# Bistable dissolution at a resist line edge, inferred from three rates

**Data.** I consider one spot on a weakly exposed line edge in a diazonaphthoquinone (DNQ)–novolac resist. Its dissolution rates, made up for this exercise, are $R_0$ = 20.0 nm/s with azo coupling suppressed, and two steady values with coupling active, $R_f$ = 11.6 nm/s and $R_s$ = 0.38 nm/s. Each has an independent relative standard error $\sigma$ = 3%. I want the coupling parameters and their errors.

**Model.** I assume that base penetrates a layer of constant thickness $d$, where residual DNQ couples with first-order rate constant $k$. Material dissolves after a residence time $\tau$, and I let its coupled fraction lower $\ln R$ linearly, with strength $B>0$:

$$R=R_0\exp[-B(1-e^{-k\tau})].$$

In a steady state $\tau=d/R$. With $v=kd$ and $x=v/R$,

$$D\equiv\frac{v}{R_0}=x\exp[-B(1-e^{-x})],\qquad \frac{\mathrm d\ln D}{\mathrm d\ln x}=1-g,\qquad g=Bxe^{-x}.$$

$D(x)$ runs from zero to infinity, and $g$ peaks at $x=1$ with value $B/e$. For $B\le e$ the steady state is therefore unique. For every $B>e$, $g=1$ has two roots $x_1<1<x_2$, and $D(x_2)<D<D(x_1)$ gives three solutions, the middle one with $g>1$ and the outer ones with $g<1$.

**Stability.** Away from steady state, $\int_{t-\tau}^{t}R\,\mathrm dt'=d$. Linearising with $\delta R=-(gR/\tau)\,\delta\tau$ and $\delta\tau\propto e^{st/\tau}$, I get

$$1=g\int_0^1e^{-su}\,\mathrm du.$$

For $\operatorname{Re}s\ge0$ the integral has modulus at most 1, so states with $g<1$ are linearly stable. Along positive real $s$ it falls from 1 to 0, so $g>1$ gives a growing mode.

**Inversion.** For $i=f,s$ I define $L_i=\ln(R_0/R_i)=B(1-e^{-x_i})$, with $x_i=v/R_i$. Division eliminates $B$:

$$\frac{L_f}{L_s}=\frac{1-e^{-v/R_f}}{1-e^{-v/R_s}}.$$

The logarithmic derivative of the right side with respect to $\ln v$ is $h(x_f)-h(x_s)$, where $h(x)=x/(e^x-1)$. It is positive because $h$ decreases and $x_f<x_s$. The ratio thus rises from $R_s/R_f$ = 0.0328 to 1, and my value 0.137 fixes a unique $v$ = 1.69 nm/s. Then $B=L_f/(1-e^{-x_f})$ = 4.01. Since $k$ and $d$ enter as a product, these rates do not separate them.

I find $g_f$ = 0.51 and $g_s$ = 0.21, so both given states are stable. The inferred $D$ = 0.0847 lies in the bistable window from 0.0622 to 0.107, and the unstable state has a rate of 1.9 nm/s.

The two given states lie on the rising branches of $D(x)$, at $x_f$ = 0.146 and $x_s$ = 4.46, and the unstable state lies on the falling branch between them. I plot this curve for the inferred $B$ = 4.01, where its local minimum and maximum bound the bistable window. In the comparison curve for $B=e$ they merge at $x=1$ and the window closes.

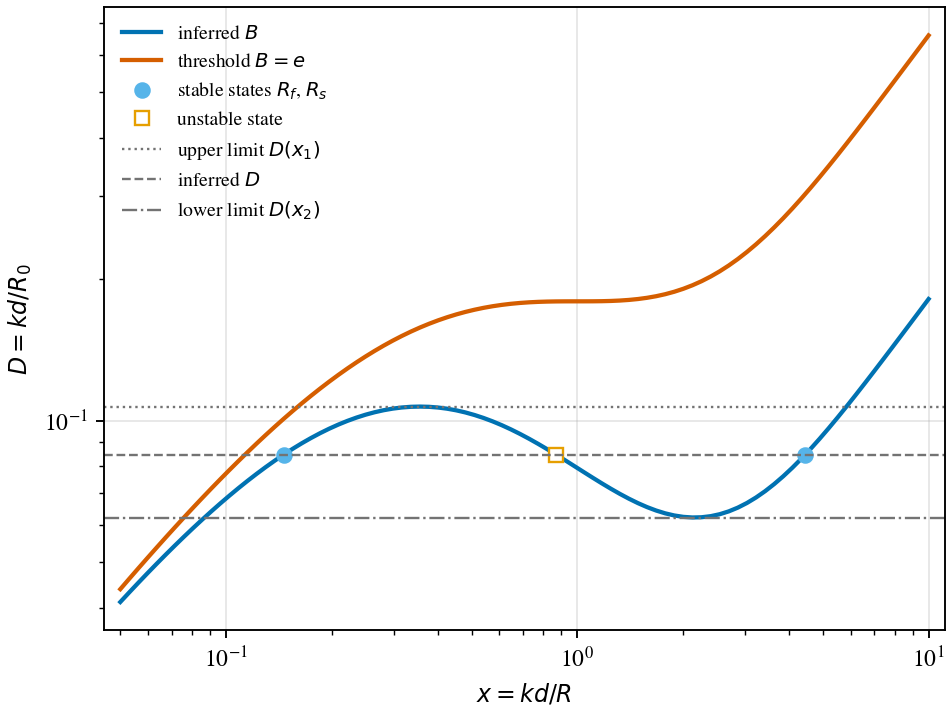

**Errors.** I write $\epsilon$ for a small relative change, with subscripts $0,f,s$ for the rates. To first order, the equation for $L_i$ gives

$$L_i\epsilon_B+g_i\epsilon_v=\epsilon_0-(1-g_i)\epsilon_i.$$

Since $g_i=L_ih(x_i)$, the determinant $\Delta=L_fg_s-L_sg_f$ is negative, and

$$\epsilon_B=\frac{(g_s-g_f)\epsilon_0-g_s(1-g_f)\epsilon_f+g_f(1-g_s)\epsilon_s}{\Delta},$$

$$\epsilon_v=\frac{(L_f-L_s)\epsilon_0+L_s(1-g_f)\epsilon_f-L_f(1-g_s)\epsilon_s}{\Delta}.$$

Each relative standard error is $\sigma$ times the root sum of squares of the three coefficients:

| | $\epsilon_0$ | $\epsilon_f$ | $\epsilon_s$ | Standard error |
|---|---|---|---|---|
| $\epsilon_B$ | 0.16 | 0.05 | -0.21 | 0.81% |
| $\epsilon_v$ | 1.81 | -1.03 | 0.23 | 6.3% |

My result is $B$ = 4.01 ± 0.03 and $kd$ = (1.69 ± 0.11) nm/s, with $R_0$ contributing most to the error of $kd$.

If I further assume $B$ proportional to the residual DNQ content, bistability vanishes for every $kd/R_0$ once exposure lowers that content to a fraction $e/B$ = 0.678 ± 0.005 of its value at this spot.